## Zeeman effect of a cubic $\Gamma_8$ quartet

A magnetic field splits a $\Gamma_8$ quartet into levels whose positions depend on the direction of the field relative to the cubic axes. We obtain the spin Hamiltonian from symmetry, derive its secular equation for an arbitrary field direction, solve that equation, and evaluate the levels for a $4f^1$ ion.

### Premises and conventions

Angular momenta are measured in units of $\hbar$, and the Bohr magneton $\mu_B$ is positive. The axes $x,y,z$ lie along the fourfold axes of the cube. The field is $\mathbf B=B\,(l,m,n)$, with $B>0$ and direction cosines that satisfy $l^2+m^2+n^2=1$. The derivation rests on three premises.

1. The ion has an odd number of electrons. Its Hamiltonian in zero field commutes with the 24 proper rotations of the cube and with time reversal $\Theta$. Nuclear spin, lattice motion and coupling to other electrons of the host are not part of the model.

2. The level considered is fourfold degenerate and belongs to the representation $\Gamma_8$ of the cubic double group. This means that its four states can be chosen to transform under the cubic rotations with the same matrices as the states of a spin $3/2$. We write them $|M)$ and order them as $M=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$. The effective spin $\mathbf S$ is the set of standard spin-$3/2$ matrices in this basis, with real, non-negative elements of $S_\pm=S_x\pm iS_y$.

3. The field couples through $\mu_B\,\mathbf B\cdot(\mathbf L+2\mathbf S_e)$, where $\mathbf L$ and $\mathbf S_e$ are the total orbital and spin angular momenta of the electrons and the electron spin $g$ factor is set to 2. The matrix elements of this coupling are small compared with the distance to every other level, and we work to first order in $B$.

By first-order degenerate perturbation theory, the energies $E$ measured from the unsplit quartet are the eigenvalues of

$$
H=\mu_B\,(B_xG_x+B_yG_y+B_zG_z), \tag{1}
$$

where $G_i$ is the $4\times4$ matrix of $L_i+2S_{e,i}$ within the quartet. The quartet is mapped onto itself by the cubic rotations and by $\Theta$. The $G_i$ therefore inherit three properties from the angular momenta: they are Hermitian, they transform under cubic rotations as the components of a vector, and they change sign under time reversal.

### The form of the spin Hamiltonian

To find how many independent triples of matrices have these properties, we use characters. For angular momentum $k$, a rotation through the angle $\theta$ has the character

$$
\chi_k(\theta)=\frac{\sin[(2k+1)\theta/2]}{\sin(\theta/2)} .
$$

The rotations of the cube comprise the identity, eight rotations through $2\pi/3$, nine through $\pi$ and six through $\pi/2$. Besides $\chi_0=1$, we need the following values.

| $k$ | $\theta=0$ | $\theta=2\pi/3$ | $\theta=\pi$ | $\theta=\pi/2$ |
|---|---|---|---|---|
| $1$ | $3$ | $0$ | $-1$ | $1$ |
| $2$ | $5$ | $-1$ | $1$ | $-1$ |
| $3$ | $7$ | $1$ | $-1$ | $-1$ |
| $4$ | $9$ | $0$ | $1$ | $1$ |
| $3/2$ | $4$ | $-1$ | $0$ | $0$ |
| $5/2$ | $6$ | $0$ | $0$ | $-\sqrt2$ |

For $j$ and $k$ both integral or both half-integral, define

$$
N(j,k)=\frac1{24}\sum_{\text{rotations}}\chi_j(\theta)\,\chi_k(\theta). \tag{2}
$$

The two elements of the double group that belong to one rotation contribute the same product of characters, so this sum equals the average over the double group. By the orthogonality theorem for characters, $N(j,j)=1$ means that angular momentum $j$ stays irreducible under the cubic group. In that case $N(j,k)$ counts how often it occurs in angular momentum $k$. The table gives $N(\tfrac32,\tfrac32)=(16+8)/24=1$ and $N(1,1)=(9+9+6)/24=1$. Thus $\Gamma_8$ is irreducible, and so is the vector representation, called $\Gamma_4$.

Next we need the action of time reversal on the effective spin. Let $\Theta_0$ be the time-reversal operator of a true spin $3/2$, which sends $\mathbf S$ to $-\mathbf S$. Both $\Theta$ and $\Theta_0$ are antiunitary and commute with the rotation matrices of the quartet. The product $\Theta_0^{-1}\Theta$ is then unitary and commutes with an irreducible set of matrices, so by Schur's lemma it is a phase factor. A phase factor drops out when an operator is transformed, and hence

$$
\Theta\,\mathbf S\,\Theta^{-1}=-\mathbf S .
$$

By the rule for adding two angular momenta $3/2$, the 16 independent matrices on the quartet divide into spherical tensors of ranks $k=0,1,2,3$. A Hermitian tensor operator of rank $k$ is a real combination of symmetrised, traceless products of $k$ spin components, so time reversal multiplies it by $(-1)^k$. The time-odd matrices $G_i$ are therefore built from ranks 1 and 3. Rank 1 is itself $\Gamma_4$, and rank 3 contains $\Gamma_4$

$$
N(1,3)=\frac{21+9-6}{24}=1
$$

time. By Schur's lemma, each copy of $\Gamma_4$ supplies one triple that transforms as $(x,y,z)$, fixed up to a common factor. The admissible triples thus form a two-dimensional space, and any two independent ones span it.

One such triple is $(S_x,S_y,S_z)$. A second is $(S_x^3,S_y^3,S_z^3)$: a cubic rotation permutes the components of $\mathbf S$ and changes some of their signs, and the third powers undergo the same permutation with the same signs. They are also Hermitian and odd under time reversal. The two triples are independent, because $M^3/M$ takes different values for $M=\tfrac32$ and $M=\tfrac12$. It follows that $G_i=gS_i+fS_i^3$, with constants $g$ and $f$ that are real because $G_i$ is Hermitian. Equation (1) becomes

$$
H=\mu_B\left[\,g\,\mathbf B\cdot\mathbf S+f\,(B_xS_x^3+B_yS_y^3+B_zS_z^3)\right]. \tag{3}
$$

### The matrix for an arbitrary field direction

For a field along $[001]$, the Hamiltonian (3) is diagonal, with $E=\mu_BB\,(gM+fM^3)$. We write the levels as $\pm P\mu_BB$ for $M=\pm\tfrac32$ and $\pm Q\mu_BB$ for $M=\pm\tfrac12$, so that

$$
P=\tfrac32\,g+\tfrac{27}{8}\,f,\qquad Q=\tfrac12\,g+\tfrac18\,f . \tag{4}
$$

By cubic symmetry the same levels occur along $[100]$ and $[010]$, with $M$ referred to the field axis. The numbers $P$ and $Q$ carry signs: they belong to the states with positive $M$, whether those states move up or down. Solving (4) gives

$$
g=\frac{27Q-P}{12},\qquad f=\frac{P-3Q}{3}. \tag{5}
$$

For the transverse components we start from

$$
S_x=\begin{pmatrix}0&\frac{\sqrt3}{2}&0&0\\ \frac{\sqrt3}{2}&0&1&0\\ 0&1&0&\frac{\sqrt3}{2}\\ 0&0&\frac{\sqrt3}{2}&0\end{pmatrix},\qquad
S_x^2=\begin{pmatrix}\frac34&0&\frac{\sqrt3}{2}&0\\ 0&\frac74&0&\frac{\sqrt3}{2}\\ \frac{\sqrt3}{2}&0&\frac74&0\\ 0&\frac{\sqrt3}{2}&0&\frac34\end{pmatrix}.
$$

Their product is

$$
S_x^3=\begin{pmatrix}0&\frac{7\sqrt3}{8}&0&\frac34\\ \frac{7\sqrt3}{8}&0&\frac52&0\\ 0&\frac52&0&\frac{7\sqrt3}{8}\\ \frac34&0&\frac{7\sqrt3}{8}&0\end{pmatrix}.
$$

The matrix $G_x=gS_x+fS_x^3$ therefore has three distinct off-diagonal elements. We call them $a$ (between $M=\pm\tfrac32$ and $\pm\tfrac12$), $b$ (between $\tfrac12$ and $-\tfrac12$) and $c$ (between $\tfrac32$ and $-\tfrac32$). With (5),

$$
\begin{aligned}
a&=\tfrac{\sqrt3}{2}\,g+\tfrac{7\sqrt3}{8}\,f=\tfrac{\sqrt3}{4}\,(P+Q),\\
b&=g+\tfrac52\,f=\tfrac14\,(3P-Q),\\
c&=\tfrac34\,f=\tfrac14\,(P-3Q).
\end{aligned} \tag{6}
$$

The rotation $U=\exp(-i\pi S_z/2)$ takes $S_x$ into $US_xU^\dagger=S_y$, and hence $G_x$ into $G_y$. In components,

$$
(G_y)_{MM'}=e^{-i\pi(M-M')/2}\,(G_x)_{MM'} .
$$

The factor is $-i$ for $M-M'=1$ and $+i$ for $M-M'=3$. With the abbreviation $w=l+im$, the dimensionless matrix $Y=H/(\mu_BB)=lG_x+mG_y+nG_z$ is

$$
Y=\begin{pmatrix}
nP&a\,w^*&0&c\,w\\
a\,w&nQ&b\,w^*&0\\
0&b\,w&-nQ&a\,w^*\\
c\,w^*&0&a\,w&-nP
\end{pmatrix}. \tag{7}
$$

Its eigenvalues are the reduced energies $y=E/(\mu_BB)$.

### The secular equation

Since $\Theta Y\Theta^{-1}=-Y$, time reversal turns an eigenvector with the real eigenvalue $y$ into one with eigenvalue $-y$, and it preserves multiplicities. The four eigenvalues can therefore be written as $\pm y_+$ and $\pm y_-$, with $y_+\ge y_-\ge0$. The characteristic polynomial is $(y^2-y_+^2)(y^2-y_-^2)$. Because $\operatorname{Tr}Y^2=2(y_+^2+y_-^2)$ and $\det Y=y_+^2y_-^2$, the secular equation reads

$$
y^4-\tfrac12\,(\operatorname{Tr}Y^2)\,y^2+\det Y=0 . \tag{8}
$$

To evaluate the two coefficients we use three identities, each obtained by inserting (6):

$$
\begin{aligned}
2a^2+b^2+c^2&=\tfrac1{16}\left[6(P+Q)^2+(3P-Q)^2+(P-3Q)^2\right]=P^2+Q^2,\\
a^2-bc&=\tfrac1{16}\left[3(P+Q)^2-(3P^2-10PQ+3Q^2)\right]=PQ,\\
bP-cQ&=\tfrac14\,(3P^2-2PQ+3Q^2)=4a^2-2PQ .
\end{aligned} \tag{9}
$$

**The trace.** For a Hermitian matrix, $\operatorname{Tr}Y^2$ is the sum of the squared moduli of all elements. Put $\rho=|w|^2=l^2+m^2$, so that $n^2+\rho=1$. Then (7) and the first identity in (9) give

$$
\tfrac12\operatorname{Tr}Y^2=n^2(P^2+Q^2)+\rho\,(2a^2+b^2+c^2)=P^2+Q^2 . \tag{10}
$$

This coefficient is independent of the field direction.

**The determinant.** Number the rows and columns from 1 to 4. The elements $Y_{13}$, $Y_{24}$ and their transposes vanish, which leaves nine of the 24 permutations in the expansion of the determinant. They fall into four groups.

- The identity gives the product of the diagonal elements, $n^4P^2Q^2$.
- The transpositions $(12)$, $(34)$, $(23)$ and $(14)$ are odd. Each gives minus the squared modulus of one off-diagonal element times the two remaining diagonal elements. Their sum is $n^2\rho\,(b^2P^2+c^2Q^2-2a^2PQ)$.
- The double transpositions $(12)(34)$ and $(14)(23)$ are even and give $\rho^2(a^4+b^2c^2)$.
- The cycle $1\to2\to3\to4\to1$ and its inverse are odd and give $-2\operatorname{Re}(Y_{12}Y_{23}Y_{34}Y_{41})=-2a^2bc\,\operatorname{Re}w^4$.

In the last term we use

$$
\operatorname{Re}w^4=l^4-6l^2m^2+m^4=\rho^2-8l^2m^2 .
$$

Its part proportional to $\rho^2$ completes a square with the double transpositions, and the sum of the four groups is

$$
\det Y=n^4P^2Q^2+n^2\rho\,(b^2P^2+c^2Q^2-2a^2PQ)+\rho^2(a^2-bc)^2+16a^2bc\,l^2m^2 . \tag{11}
$$

By the second identity in (9), the coefficient of $\rho^2$ is $P^2Q^2$. The second and third identities together reduce the coefficient of $n^2\rho$:

$$
\begin{aligned}
b^2P^2+c^2Q^2-2a^2PQ&=(bP-cQ)^2-2PQ\,(a^2-bc)\\
&=(4a^2-2PQ)^2-2P^2Q^2\\
&=16a^2(a^2-PQ)+2P^2Q^2\\
&=16a^2bc+2P^2Q^2 .
\end{aligned}
$$

The terms in $P^2Q^2$ now add to $P^2Q^2(n^2+\rho)^2=P^2Q^2$. The remaining terms share the factor $16a^2bc$, which multiplies $n^2\rho+l^2m^2$. Hence

$$
\det Y=P^2Q^2+Ks, \tag{12}
$$

where

$$
s=l^2m^2+m^2n^2+n^2l^2,\qquad K=16a^2bc=\tfrac3{16}\,(P-3Q)(3P-Q)(P+Q)^2 .
$$

Inserting (10) and (12) into (8) gives the result. Under premises 1 to 3, the reduced energies $y=E/(\mu_BB)$ of a cubic $\Gamma_8$ quartet are the roots of

$$
\boxed{\,y^4-(P^2+Q^2)\,y^2+P^2Q^2+\tfrac3{16}(P-3Q)(3P-Q)(P+Q)^2\,(l^2m^2+m^2n^2+n^2l^2)=0\,} \tag{13}
$$

### The levels and their anisotropy

The field direction enters (13) through the single cubic invariant $s$. This invariant is non-negative and vanishes along the fourfold axes. Its upper bound follows from $(l^2+m^2+n^2)^2=1$, which gives

$$
1-3s=\tfrac12\left[(l^2-m^2)^2+(m^2-n^2)^2+(n^2-l^2)^2\right]\ge0 .
$$

Thus $0\le s\le\tfrac13$, and the maximum is reached along the threefold axes. Along $[110]$, $s=\tfrac14$.

Equation (13) is a quadratic in $y^2$, with the solutions

$$
y_\pm^2=\tfrac12(P^2+Q^2)\pm\tfrac12\sqrt{(P^2-Q^2)^2-4Ks}\;. \tag{14}
$$

Both terms under the root contain the factor $(P+Q)^2$. Extracting it and using $(P-3Q)(3P-Q)=4(P-Q)^2-(P+Q)^2$, we find

$$
y_\pm^2=\tfrac12(P^2+Q^2)\pm\tfrac12\,|P+Q|\,\sqrt{(1-3s)(P-Q)^2+\tfrac34\,s\,(P+Q)^2}\;. \tag{15}
$$

The radicand is a sum of two non-negative terms over the whole range of $s$. At $s=0$, equation (15) returns the levels $\pm P$ and $\pm Q$.

Along $[111]$ the first term of the radicand vanishes, and $y_\pm^2=\tfrac12(P^2+Q^2)\pm\tfrac14(P+Q)^2$. Therefore

$$
y_+=\tfrac12\sqrt{3P^2+2PQ+3Q^2},\qquad y_-=\tfrac12\,|P-Q|\qquad\text{along }[111]. \tag{16}
$$

Along $[110]$ the determinant is a perfect square, since $P^2Q^2+4a^2bc=(2a^2-PQ)^2$ by (9). The quantity $2a^2-PQ=\tfrac18(3P^2-2PQ+3Q^2)$ is non-negative, so it equals $y_+y_-$. From $(y_+\pm y_-)^2=P^2+Q^2\pm2y_+y_-$ we then obtain

$$
y_\pm=\tfrac14\left[\sqrt{7P^2-2PQ+7Q^2}\pm|P+Q|\right]\qquad\text{along }[110]. \tag{17}
$$

Three consequences follow from these formulas.

**Opposite motion of the two pairs.** The sum $y_+^2+y_-^2=P^2+Q^2$ is the same in every direction. If $K>0$, equation (14) shows that $y_+$ falls and $y_-$ rises as $s$ increases, so the outer and inner levels are closest along $[111]$. If $K<0$, they are closest along $[001]$.

**Isotropic cases.** The spectrum is independent of direction if and only if $K=0$, that is, if one of the elements $a$, $b$, $c$ vanishes. For $P=3Q$ we have $f=0$, and the levels are the equally spaced levels $y=gM$ of an ordinary spin. For $Q=3P$ the levels are $\pm P$ and $\pm3P$, again equally spaced, although $f=-8P/3$. For $P=-Q$ the two pairs coincide, and the field leaves two doubly degenerate levels at $y=\pm P$.

**The relative sign of $P$ and $Q$.** Equation (13) is unchanged if $P$ and $Q$ are interchanged or if both change sign, so the energies leave these two operations undetermined. The relative sign, however, is fixed by the energies when $PQ\ne0$. The levels along $[001]$ give the two magnitudes. By (16), the value of $y_-$ along $[111]$ is half the difference of the magnitudes if $PQ>0$ and half their sum if $PQ<0$.

### Illustration: a model of Ce³⁺ in (La,Ce)B₆

We model a cerium centre in (La,Ce)B₆ as an isolated $4f^1$ ion at a site of cubic symmetry. We assume that spin–orbit coupling isolates the multiplet with $L=3$, $S_e=\tfrac12$ and $J=\tfrac52$, and that the crystal field acts within this multiplet and puts the quartet lowest. The numbers below are those of this model. Within the multiplet, the projection theorem replaces $\mathbf L+2\mathbf S_e$ by $g_J\mathbf J$, with the Landé factor

$$
g_J=1+\frac{J(J+1)+S_e(S_e+1)-L(L+1)}{2J(J+1)}=\frac67 .
$$

**The crystal-field states.** The crystal field is even under time reversal, so within $J=\tfrac52$ it is made of tensors of ranks 0, 2 and 4. Equation (2) gives $N(0,2)=0$ and $N(0,4)=1$. Apart from a constant there is thus one cubic invariant, which we take as

$$
W=J_x^4+J_y^4+J_z^4-w_0 ,
$$

with the number $w_0$ chosen to make $W$ traceless. In terms of ladder operators, $J_x^4+J_y^4$ is one eighth of the sum of $J_+^4$, $J_-^4$ and the six orderings of $J_+J_+J_-J_-$. The successive elements of $J_+$ between the states $|m_J\rangle$ are $\sqrt5,\sqrt8,3,\sqrt8,\sqrt5$. With these, the states $|\pm\tfrac12\rangle$ are eigenstates of $W$ with eigenvalue 6. In each of the two pairs $\left(|\pm\tfrac52\rangle,|\mp\tfrac32\rangle\right)$, $W$ has the block

$$
\begin{pmatrix}3&3\sqrt5\\ 3\sqrt5&-9\end{pmatrix}.
$$

The eigenvalues of this block are 6 and $-12$, and the eigenvector for 6 is $(\sqrt{5/6},\sqrt{1/6})$. The multiplet therefore splits into a quartet and a doublet. Since $N(\tfrac32,\tfrac52)=1$, it contains $\Gamma_8$ once. By Schur's lemma those four states share one eigenvalue of $W$, so they are the quartet. The crystal-field Hamiltonian

$$
H_{\rm cf}=-\frac{\Delta}{18}\,(W-6),\qquad \Delta>0,
$$

places the quartet at zero energy and the doublet at $\Delta$.

**The labels $M$.** A rotation through $\pi/2$ about $z$ multiplies $|M)$ by $e^{-i\pi M/2}$ and $|m_J\rangle$ by $e^{-i\pi m_J/2}$. The state $|M)$ is therefore composed of states for which $m_J-M$ is a multiple of 4. This fixes the assignment up to phases:

$$
\begin{aligned}
|\tfrac32)&=\sqrt{\tfrac56}\,|-\tfrac52\rangle+\sqrt{\tfrac16}\,|\tfrac32\rangle, &\qquad |\tfrac12)&=-|\tfrac12\rangle,\\
|-\tfrac32)&=-\sqrt{\tfrac56}\,|\tfrac52\rangle-\sqrt{\tfrac16}\,|-\tfrac32\rangle, &\qquad |-\tfrac12)&=|-\tfrac12\rangle .
\end{aligned}
$$

The parameters $P$ and $Q$ are diagonal elements of $g_JJ_z$ and do not depend on the phases:

$$
P=\frac67\left(-\frac56\cdot\frac52+\frac16\cdot\frac32\right)=-\frac{11}{7},\qquad Q=\frac67\cdot\frac12=\frac37 . \tag{18}
$$

They have opposite signs and are independent of $\Delta$. With the phases written above, the off-diagonal elements of $g_JJ_x$ are $a=-2\sqrt3/7$, $b=-9/7$ and $c=-5/7$, which are the values that (6) predicts from (18). Equation (5) gives the spin-Hamiltonian constants $g=$ 1.095 and $f=$ −0.952. The coefficients of the secular equation are $P^2+Q^2=$ 2.65, $P^2Q^2=$ 0.454 and $K=$ 3.60.

**The levels.** Take a field of 1 T and an assumed crystal-field splitting $\Delta$ of 40 meV. The largest Zeeman energy in the multiplet, $\tfrac52g_J\mu_BB$, is then 0.0031 times $\Delta$, in accordance with premise 3. In frequency units, with $h$ the Planck constant, $\mu_BB/h$ is 14.0 GHz. The four levels $\pm y_\pm\mu_BB$ are separated by a central interval $2y_-\mu_BB$ and two equal outer intervals $(y_+-y_-)\mu_BB$. Equation (15) gives the following values.

| Field direction | $s$ | $y_+$ | $y_-$ | Central interval (GHz) | Outer interval (GHz) |
|---|---|---|---|---|---|
| $[001]$ | $0$ | 1.57 | 0.429 | 12.0 | 16.0 |
| $[110]$ | $1/4$ | 1.40 | 0.830 | 23.2 | 8.00 |
| $[111]$ | $1/3$ | 1.29 | 1 | 28.0 | 4.00 |

For these three directions, the four lowest eigenvalues of the full $6\times6$ matrix $H_{\rm cf}+g_J\mu_B\mathbf B\cdot\mathbf J$ differ from the first-order levels by at most 33 MHz in frequency units.

Because $K$ is positive, the outer and inner levels approach each other as $s$ increases. When the field turns from $[001]$ to $[111]$, the central interval grows by the factor $7/3$, and each outer interval shrinks to one quarter of its initial value. A quartet with the same magnitudes of $P$ and $Q$ but equal signs would have the same levels along $[001]$. Along $[111]$, by (16), its central interval would be 16.0 GHz, against 28.0 GHz for the $4f^1$ quartet.

The outer and inner levels draw together as the field leaves $[001]$, come closest along $[111]$ without crossing, and separate again toward $[110]$. The figure shows the four levels $\pm y_\pm\mu_BB/h$ from (15) for the $4f^1$ quartet, with $P=-11/7$, $Q=3/7$ and a field of 1 T. The field turns in the $(1\bar10)$ plane and makes the angle $\theta$ with $[001]$, so that $s=\sin^2\theta\cos^2\theta+\tfrac14\sin^4\theta$.

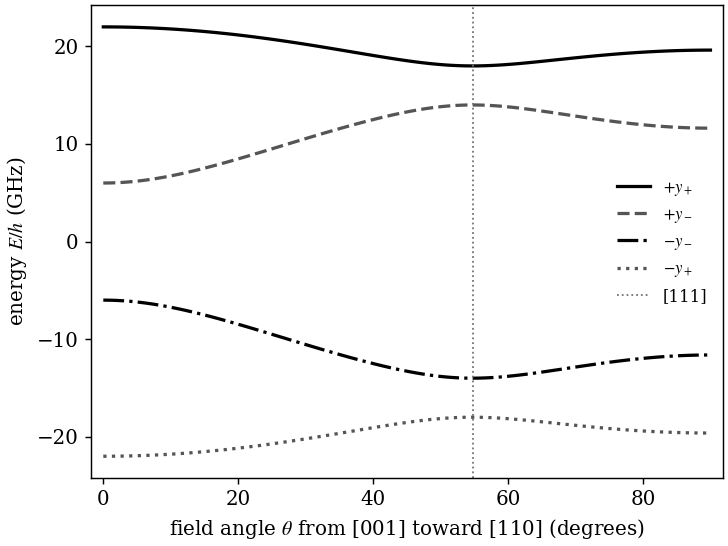

